Student: The Judd solution of the E×e problem gives a level in closed form, but its Hamiltonian stops at the term linear in the displacement. Why should a level that needs one special coupling strength survive the next term?

Lecturer: Let us find where linearity enters, drop it, and compute the shift. Take a model defect in a semiconductor, with a threefold axis and a mirror plane. A spinless electronic doublet couples to one degenerate pair of harmonic modes x and y. Energies are in units of ħω and displacements in units of the oscillator length. With circular quanta a₊ and a₋, write Q = x + iy = ρe^(iφ) = a₊† + a₋. The linear model is

H = N + 1 + k(Q†σ₊ + Qσ₋),

where N = a₊†a₊ + a₋†a₋ and k > 0. The two electronic states are complex conjugates of each other. The operator σ₊ turns the second into the first, σ₋ does the reverse, and σz is +1 on the first and −1 on the second.

The vibrational angular momentum is L = a₊†a₊ − a₋†a₋, and Q raises it by one. Each coupling term therefore changes L and σz/2 by opposite amounts, so J = L + σz/2 commutes with H. Its eigenvalues j are half-odd integers.

Student: So the model has a continuous rotational symmetry, although the defect has a threefold one.

Lecturer: Yes, and that is the first place where linearity enters. In Bargmann space a₊† and a₋† multiply by z₊ and z₋, while a₊ and a₋ differentiate with respect to them. States are entire functions, and the monomials z₊^p z₋^q are orthogonal with squared norm p!q!. For j > 0 put m = j − 1/2 and ξ = z₊z₋. A state of definite j has the two components

z₊^m f(ξ) and z₊^(m+1) g(ξ).

With a prime for d/dξ, the Schrödinger equation becomes

2ξf′ + (m + 1 − E)f + k[ξg′ + (ξ + m + 1)g] = 0,   (1)

k(f′ + f) + 2ξg′ + (m + 2 − E)g = 0.   (2)

Conservation of J has left two functions of one variable. Linearity enters a second time in the order of these equations: one power of Q brings one derivative.

Student: And where do the baselines come from?

Lecturer: Write the pair as Ay′ + By = 0 with y = (f, g). The determinant of A is 4ξ(ξ − k²/4), so there is a regular singular point at ξ = k²/4. There A has rank one, and the residue of −A⁻¹B has the eigenvalue zero and a second eigenvalue equal to its trace,

ν = E − 1/2 + k²/2.

The exponent ν produces a branch point unless it is an integer. Setting ν = n, with n = 0, 1, 2, …, gives the baselines E = n + 1/2 − k²/2.

Student: An integer exponent still allows a logarithm. You haven't shown me a state.

Lecturer: Then define the entire functions

U = Σ (k²ξ/4)^r / [r!(m + r)!],   V = Σ (k²ξ/4)^r / [r!(m + 1 + r)!],

summed over r ≥ 0. They obey U′ = k²V/4 and ξV′ = U − (m + 1)V. By a Judd solution I mean a combination of U and V with polynomial coefficients.

On the baseline n = 0, the trial f = U, g = −kV/2 leaves jU in (1) and jkV/2 in (2). It needs j = 0, which is not a half-odd integer. On the baseline n = 1, try f = αU + kξV and g = −2U + δV. Comparing the coefficients of U, V, ξU and ξV gives three conditions:

kα + 2δ = 2j,   (j − 1)α = k(j + 1),   2(j + 1)δ = −k²(j − 1).

Inserting the last two in the first gives k² = (j² − 1)/2, and then

f = k[(j + 1)U/(j − 1) + ξV],   g = −2U − (j − 1)²V/4.   (3)

The factorials in U and V make the norm converge. Call this state Ψ.

For our model I assume k² = 45/8, which meets the condition for j = 7/2, and I assume ħω = 50 meV. The numbers that follow belong to this model. The level lies at E₀ = 3/2 − k²/2 = −21/16.

Student: Now drop linearity. There are several quadratic terms, so which do you choose?

Lecturer: Symmetry chooses. Up to an overall phase the threefold rotation is exp(2πiJ/3), so an allowed term changes J by a multiple of 3. The products Q†²σ₊, Q†Qσ₊ and Q²σ₊ change J by −1, 1 and 3, which leaves the last. Among the terms diagonal in the doublet, Q² and Q†² change J by ±2 and are excluded. The term Q†Qσz is odd under time reversal, which conjugates the wave function and exchanges its components. The term Q†Q is absorbed in ω. What remains is

H + λw,   w = Q²σ₊ + Q†²σ₋,

where the mirror plane makes λ real. I keep the potential common to both states harmonic and take 0 < λ < 1/2.

The adiabatic sheets are now ρ²/2 ± ρ|k + λρe^(3iφ)|. Along φ = 0 the lower sheet has the minimum −k²/[2(1 − 2λ)], and along φ = π/3 it has the minimum −k²/[2(1 + 2λ)]. The trough is therefore warped by 2λk²/(1 − 4λ²). For an assumed λ = 0.005 this is 2.81 meV, against a Jahn-Teller energy k²/2 of 141 meV.

Student: The surface changes at first order in λ. Then so should the level.

Lecturer: Look at what w does to Ψ. The operator Q² is (z₊ + ∂/∂z₋)², and it turns the second component into a first component z₊^(m+3) F(ξ). The operator Q†² is (∂/∂z₊ + z₋)², and it turns the first component into a second component z₊^(m−2) G(ξ). Carrying out the derivatives gives

F = g + 2g′ + g″,   G = (D + m − 1)(D + m)f,   (4)

where D = ξ d/dξ + ξ. For j = 7/2 we have m = 3, so F lies in the block j = 13/2 and G in the block j = 1/2. Both uses of linearity are lost: the equations contain second derivatives, and each block is tied to its neighbours at j ± 3.

But wΨ has no part in the block j = 7/2, so ⟨Ψ|w|Ψ⟩ = 0. Moreover, the rotation exp(iπJ/3) leaves H unchanged and reverses the sign of w. The shift is thus even in λ.

Student: You are using nondegenerate perturbation theory on a degenerate level. The state with j = −7/2 has the same energy.

Lecturer: The two values of j differ by 7, which is not a multiple of 3, so no power of w connects them. Time reversal commutes with H + λw and maps the chain of blocks containing 7/2 onto the chain containing −7/2. The two partners shift together, and we may follow one of them.

Write the state as Ψ + λχ + …, with χ orthogonal to Ψ. The terms of first order in λ give

(H − E₀)χ = −wΨ.

Projecting the terms of second order on Ψ gives the first correction to the energy:

ΔE = Cλ²,   C = ⟨wΨ|χ⟩/⟨Ψ|Ψ⟩.   (5)

Student: That hides the work in χ. Can you find it?

Lecturer: It obeys the equations we already have, with sources. Its part in the block j = 13/2 solves (1) and (2) with m = 6, E = E₀ and −F on the right of (1). Its part in the block j = 1/2 solves them with m = 0, E = E₀ and −G on the right of (2).

Expand every function in powers of ξ, and these become linear equations for the coefficients. In the scalar product, the coefficients of ξ^r in a component with prefactor z₊^L carry the weight r!(L + r)!. With twelve powers in each function, the block j = 13/2 contributes −17.8 and the block j = 1/2 contributes −135, for a total of

C = −153.

At λ = 0.005 the level moves by −0.00383 in units of ħω, or −0.191 meV. It drops below its baseline by 6.8 percent of the warping of the trough.

Student: Most of C comes from j = 1/2. I suspect a small denominator, and then I don't trust second order.

Lecturer: Expand χ in the normalised eigenstates |j′, v⟩ of H, where v = 0, 1, 2, … counts the levels of a block upward. Equation (5) becomes

C = Σ |⟨j′, v|w|Ψ⟩|² / [⟨Ψ|Ψ⟩(E₀ − E(j′, v))],   (6)

summed over v and over j′ = 1/2 and 13/2. To get these states, use the normalised monomials |L, r⟩ proportional to z₊^L ξ^r, for L ≥ 0. On them N = L + 2r, and

Q|L, r⟩ = √(L + r + 1) |L + 1, r⟩ + √r |L + 1, r − 1⟩.

For negative L, exchange z₊ with z₋ and Q with Q†. I keep ten values of r in each component. The lowest eigenvalue of the block j = 7/2 then comes out as -1.3125, in agreement with E₀. The two lowest eigenvalues of the block j = 1/2 are -2.2797 and -1.2400.

So your suspicion is right. The second of these lies above the Judd level by a gap of Δ = 0.0725, or 3.62 meV. The modulus of its matrix element of w with the normalised Judd state is M = 3.25. Its term in (6) is −M²/Δ = −146, which is 95 percent of C.

Student: Then λ being small compared with 1 is not the relevant condition.

Lecturer: The neighbour is mixed in with an amplitude of modulus λM/Δ, which is 0.22 at our λ. To go beyond second order in that ratio, diagonalise the two levels together. Measured from E₀, their matrix has the diagonal entries 0 and Δ and the off-diagonal entry λM. Take its lower eigenvalue, and keep the other terms of (6) at second order:

ΔE = Δ/2 − √(Δ²/4 + λ²M²) + λ²(C + M²/Δ).   (7)

Expanding the root returns Cλ² as the leading term. That expansion converges for λ < Δ/(2M) = 0.0112, so this is the scale with which λ must be compared.

Student: Equation (7) keeps some higher terms and discards others. I want a check that does not expand in λ.

Lecturer: Diagonalise H + λw in the five blocks j = −5/2, 1/2, 7/2, 13/2 and 19/2. These are the blocks within two steps of 7/2, so they contain every path that contributes through fourth order. At λ = 0 the Judd level is the third eigenvalue from the bottom, and I follow that eigenvalue. At the trial value λ = 0.0001 its shift divided by λ² is −153, to be compared with C = −153.

Here are the shifts for our λ and for two larger assumed values.

λ = 0.005: equation (5) gives −0.191 meV, equation (7) gives −0.183 meV, and diagonalisation gives −0.184 meV.

λ = 0.01: equation (5) gives −0.766 meV, equation (7) gives −0.659 meV, and diagonalisation gives −0.668 meV.

λ = 0.02: equation (5) gives −3.06 meV, equation (7) gives −2.06 meV, and diagonalisation gives −2.13 meV.

In each case second order overstates the size of the shift, and (7) is closer to the diagonalisation. At our λ the overstatement is 4.1 percent. The last value of λ lies beyond Δ/(2M).

How far in λ can we trust second order? The plot shows the shifts (5) and (7) against λ at fixed k² = 5.625 and ħω = 50 meV, with the three results of the diagonalisation as points. The curves agree at small λ, but the parabola (5) has already fallen visibly below (7) at Δ/(2M) = 0.0112, while (7) stays close to the diagonalisation even at λ = 0.02.

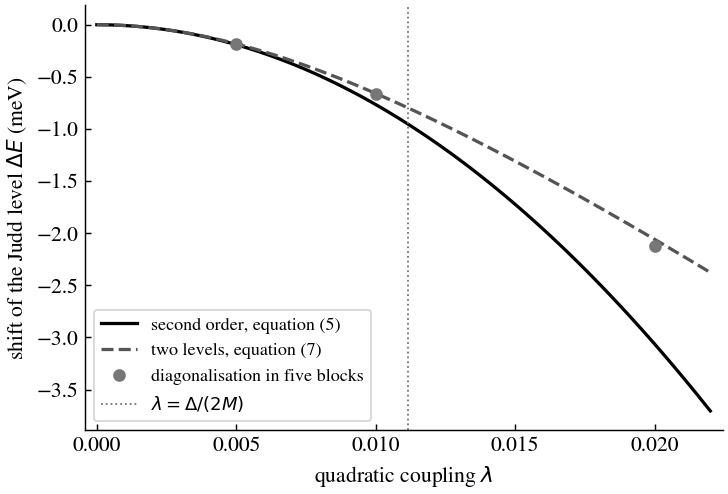

Student: One more objection. The Judd point is where the level crosses its baseline as k varies. Couldn't I retune k and put the level back on the line?

Lecturer: You can restore the crossing. The coupling term of H is proportional to k, and its expectation value in Ψ is E₀ − ⟨N + 1⟩. The Hellmann–Feynman theorem therefore gives

dE/d(k²) = (E₀ − ⟨N + 1⟩)/(2k²).

With the state (3), ⟨N + 1⟩ = 5.77, and the slope is −0.629. The baseline has the slope −1/2, so the height of the level above the baseline changes with k² at the rate s = dE/d(k²) + 1/2 = −0.129. Setting the sum of this change and Cλ² to zero puts the crossing, through second order in λ, at

k² = 45/8 − Cλ²/s.   (8)

At λ = 0.005 this formula moves k² by −0.030, which is a decrease of 0.53 percent.

Student: And is the state at the new crossing a Judd solution again?

Lecturer: It is not of the form (3). The retuning is of second order in λ and acts within each block, so it cannot cancel the first-order admixture λχ in the blocks j = 1/2 and 13/2. For one harmonic pair of modes, with quadratic coupling small compared with Δ/(2M), the level remains a doublet, moves by Cλ² at fixed k, and meets the baseline at the coupling (8) in a state that no longer has a definite j.